FREEZING TIME OF A MOLTEN FILM ON AN INSULATING SUBSTRATE

Lecturer: A molten film of thickness d lies on a thick, colder substrate, and we want the time t_f in which it freezes. "Insulating" refers to electric current here: the substrate does take up heat. These are the premises.

(a) Heat flows along the surface normal, and the top of the film exchanges no heat.
(b) At t = 0 the film is liquid and at its melting temperature Tm. The substrate fills the half-space x > 0 and is at T0 < Tm.
(c) While it freezes, the whole film stays at Tm. The contact has no thermal resistance, so the substrate face x = 0 is at Tm too.
(d) The substrate has a constant conductivity k and a constant heat capacity C per volume.
(e) Liquid and solid film have the same density ρ. Freezing releases the latent heat L per mass.

I write ΔT = Tm − T0, D = k/C for the diffusivity and e = √(kC) for the effusivity of the substrate. The symbol e never means the base of exponentials below; for that I write exp. Heat flux counts as positive when it enters the substrate.

Student: Why not treat this as a cooling problem for the film? Its temperature ought to fall.

Lecturer: By premise (c) it does not fall before the last liquid has gone. The film releases latent heat at constant temperature. The time therefore follows from two steps: find how much heat the substrate has absorbed by time t, then set this equal to the latent heat of the film.

Student: Then start with the substrate.

Lecturer: Its temperature T(x,t) obeys

∂T/∂t = D ∂²T/∂x², with T(0,t) = Tm, T(x,0) = T0, and T → T0 as x → ∞.

No length is given in this problem. The one length that can be formed from D and t is √(Dt), so I try

T = T0 + ΔT g(η), η = x/(2√(Dt)).

The derivatives of η are ∂η/∂t = −η/(2t) and ∂η/∂x = 1/(2√(Dt)). The left side of the heat equation becomes −ΔT η g′/(2t), and the right side becomes ΔT g″/(4t). Multiplying by 4t/ΔT gives

g″ + 2η g′ = 0, with g(0) = 1 and g(∞) = 0.

Student: You guessed the form. How do you know that the true temperature has it?

Lecturer: The heat equation with these initial and boundary values has one bounded solution. If the trial form satisfies all conditions and is bounded, it is that solution. So let us finish it. The equation for g′ is of first order, and its solution is g′ = −A exp(−η²). Integrating from 0 to ∞ gives g(∞) − g(0) = −A√π/2. This must equal −1, hence A = 2/√π, and

g(η) = 1 − (2/√π) ∫₀^η exp(−v²) dv = erfc η.

For x > 0 and t → 0 we have η → ∞ and T → T0, so the initial condition holds as well.

Student: Now the flux at the face.

Lecturer: Fourier's law gives

q(t) = −k ∂T/∂x at x = 0
= k ΔT (2/√π) / (2√(Dt))
= k ΔT/√(πDt).

Since k/√D = √(kC) = e, this is

q(t) = e ΔT/√(πt).

Student: That is infinite at t = 0. Doesn't the substrate swallow an infinite amount of heat at once?

Lecturer: The flux diverges, but its integral does not. The heat absorbed per area up to time t is

Q(t) = ∫₀^t e ΔT/√(πt′) dt′ = 2 e ΔT √(t/π),

which goes to zero with t. The divergence comes from premises (b) and (c) together, which put Tm and T0 side by side at t = 0 with no thermal resistance between them.

Student: I would like to see Q without an integral over a divergent flux.

Lecturer: Count the heat stored in the substrate instead:

C ∫₀^∞ (T − T0) dx = C ΔT 2√(Dt) ∫₀^∞ erfc η dη.

Integration by parts turns the last integral into (2/√π) ∫₀^∞ η exp(−η²) dη = 1/√π. Since C√D = √(kC) = e, the stored heat is 2 e ΔT √(t/π). The two counts agree.

Student: And the film?

Lecturer: Per area it contains the mass ρd, so complete freezing releases ρLd. It stays at Tm, hence no sensible heat is added. By premise (a) all the released heat enters the substrate. Conservation of energy then requires

2 e ΔT √(t_f/π) = ρLd.

Solving for the root gives √t_f = √π ρLd/(2 e ΔT), and squaring gives the result:

t_f = π [ρLd / (2 e (Tm − T0))]².

Student: I object to the square. Twice the thickness means twice the heat, so why isn't it twice the time?

Lecturer: That would follow if the flux were constant. Here it falls as 1/√t, because the heated layer of the substrate thickens as √(Dt) and the temperature gradient flattens accordingly. The absorbed heat grows as √t, so twice the heat takes four times as long. The same law applies inside one film. Let φ(t) be the frozen fraction. Then ρLdφ = Q(t), and dividing by the balance at t_f gives

φ(t) = √(t/t_f).

Half of the film is frozen at t_f/4, and the second half takes the remaining three quarters of the time.

Student: Could I have skipped the integral and written q(t_f) t_f = ρLd?

Lecturer: No. From the two formulas, Q(t) = 2 t q(t): the mean flux up to time t is twice the flux at time t. Your estimate would drop this factor of 2 and, after squaring, give 4 t_f.

Student: Premise (d) bothers me. The substrate is at Tm on its face and at T0 deep inside. Suppose k and C depend on temperature. Is the d² law lost?

Lecturer: It survives. Take k(T) and C(T), keep the other premises, and try T = θ(u) with u = x/√t. The heat equation C ∂T/∂t = ∂/∂x (k ∂T/∂x) becomes, after multiplication by t,

−(u/2) C(θ) θ′ = (k(θ) θ′)′, with θ(0) = Tm and θ(∞) = T0.

Time has dropped out of the equation and of both conditions. Suppose that k(T) and C(T) are such that this problem has a solution with a finite slope at u = 0. The flux at the face is then P/√t with the constant P = −k(Tm) θ′(0). The absorbed heat is 2P√t, and the balance gives

t_f = [ρLd/(2P)]².

This is again proportional to d². For constant k and C we have P = e ΔT/√π, and the earlier formula returns. A temperature dependence changes the prefactor and leaves the power of d as it was.

Student: My strongest objection is to premise (c). Suppose the solid starts at the substrate and grows upward. The latent heat is released at the front and has to pass through the solid already formed. That needs a temperature gradient, so the contact must be colder than Tm.

Lecturer: That is correct for a film of finite conductivity. Let us replace premise (c) by your picture and solve it. The solid film has conductivity k_f, heat capacity C_f per volume, diffusivity D_f = k_f/C_f and effusivity e_f = √(k_f C_f), all constant. Let y measure height above the contact. The solid fills 0 < y < s(t), the liquid above it stays at Tm, and the front is at Tm too. I try a constant contact temperature Ti and

s(t) = 2λ√(D_f t),
T = Ti + (Tm − Ti) erf(y/(2√(D_f t)))/erf λ.

This profile satisfies the heat equation in the solid, equals Ti at y = 0 and equals Tm at y = s. Two conditions remain, and they fix Ti and λ.

Student: The first must be that the flux is continuous at the contact.

Lecturer: Yes. The downward flux in the solid is

k_f ∂T/∂y = e_f (Tm − Ti) exp(−y²/(4D_f t)) / (erf λ √(πt)).

At y = 0 it must equal the flux into a substrate whose face is held at Ti, which is e (Ti − T0)/√(πt) by the earlier derivation. The factor 1/√(πt) cancels, so a constant Ti is consistent. With r = e/e_f,

Tm − Ti = r erf λ (Ti − T0).

Adding Ti − T0 to both sides gives ΔT = (Ti − T0)(1 + r erf λ), or

Ti = T0 + ΔT/(1 + r erf λ).

Student: And the second is the energy balance at the front.

Lecturer: The liquid is at Tm throughout and carries no heat, so all latent heat released at the front flows down into the solid:

ρL ds/dt = k_f ∂T/∂y at y = s.

The left side is ρLλ√(D_f/t). On the right, y = s gives the factor exp(−λ²), and the contact condition replaces e_f (Tm − Ti)/erf λ by e (Ti − T0). Hence

ρLλ√(D_f/t) = e (Ti − T0) exp(−λ²)/√(πt).

Inserting Ti − T0 = ΔT/(1 + r erf λ) and rearranging, we get

λ G = e ΔT/(ρL√(πD_f)), with G = exp(λ²)(1 + r erf λ).

The left side rises continuously from 0 to ∞ as λ does, so there is one positive root.

Student: When is this film frozen?

Lecturer: When s = d, which is at t_layer = d²/(4λ²D_f). Put λ = e ΔT/(ρL√(πD_f) G) into this. The diffusivity D_f cancels from the prefactor, and

t_layer = π [ρLd/(2 e ΔT)]² G² = t_f G².

Both exp(λ²) and 1 + r erf λ exceed 1 for λ > 0. Therefore G > 1, and the film that freezes from below takes longer than t_f.

Student: So is the first formula wrong?

Lecturer: It is the result for its own premises, and it is a limit of the second one. Let k_f → ∞ at fixed C_f. Then D_f → ∞, so λ → 0, and r → 0. It follows that G → 1 and t_layer → t_f. For finite k_f, the isothermal time t_f is a lower bound on t_layer. The d² law holds in both cases, because λ and G do not contain d.

Student: Then give me numbers for a silicon film on sapphire, and tell me where each one comes from.

Lecturer: I take a model film of thickness d = 1000 nm on a substrate at T0 = 300 K. For the film I assume Tm = 1700 K, ρ = 2300 kg/m³ and L = 1800 J/g. For the substrate I assume C = 4 J/(cm³ K) and k = 10 W/(m K).

Student: Corundum has a compiled lattice conductivity of 30 W/(m K), listed by Toher 2017. Why assume another value?

Lecturer: The compiled value belongs to 300 K, while the model substrate spans the whole interval from T0 to Tm. One constant has to stand for that interval, so I assume it and call the outcome a result of the model. You can convert it: at fixed C, e² is proportional to k, so t_f is proportional to 1/k.

The latent heat per area is ρLd = 4140 J/m². The effusivity is e = √(kC) = 6320 J/(m² K s^(1/2)), and ΔT = 1400 K. The isothermal film therefore freezes in

t_f = π [ρLd/(2 e ΔT)]² = 172 ns.

With the compiled conductivity used as the constant k, the same formula gives 57.2 ns.

Student: And with the gradient in the film?

Lecturer: For the solid film I assume k_f = 25 W/(m K) and C_f = 2.3 J/(cm³ K). The compiled conductivity of silicon, 130 W/(m K) (Ioffe Institute), comes without a temperature, so I do not apply it to a solid near Tm. With k = 10 W/(m K) for the substrate again, the effusivity ratio is r = 0.834, and the equation for λ has the root λ = 0.272. This gives G² = 1.81, a contact temperature Ti = 1420 K, and

t_layer = t_f G² = 311 ns.

Student: How far into the half-space does the heat reach before the film is frozen?

Lecturer: At x = 8√(Dt) the temperature rise is the fraction erfc 4 = 1.5 × 10⁻⁸ of the rise at the contact. At t = t_layer this depth is 7050 nm. At that depth or deeper, the half-space solution has a rise no larger than this fraction of the rise at the contact up to t_layer.

For this model system the freezing time is thus 172 ns if the film stays at Tm throughout, and 311 ns if it freezes upward from the contact with the assumed film conductivity. Doubling d multiplies both times by four.

The film that freezes from below takes less time the better it conducts, and t_layer approaches the isothermal time t_f from above. The curve shows t_layer against k_f for d = 1000 nm, with C_f = 2.3 J/(cm³ K), a substrate conductivity k = 10 W/(m K) and all other values of the model held fixed. The horizontal line is t_f, and the vertical line marks the assumed k_f = 25 W/(m K).

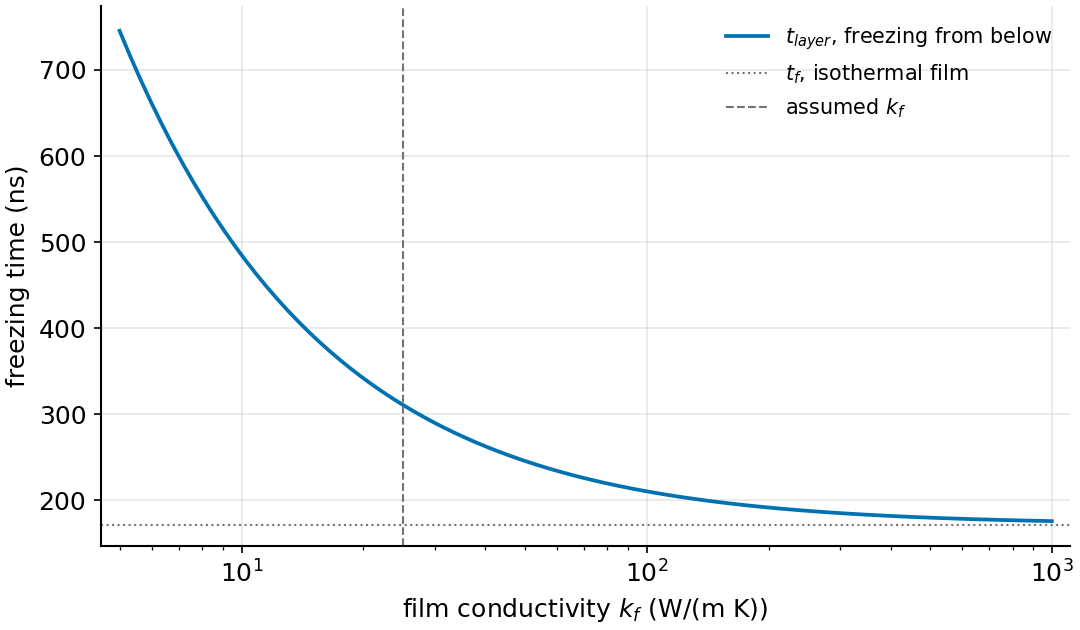

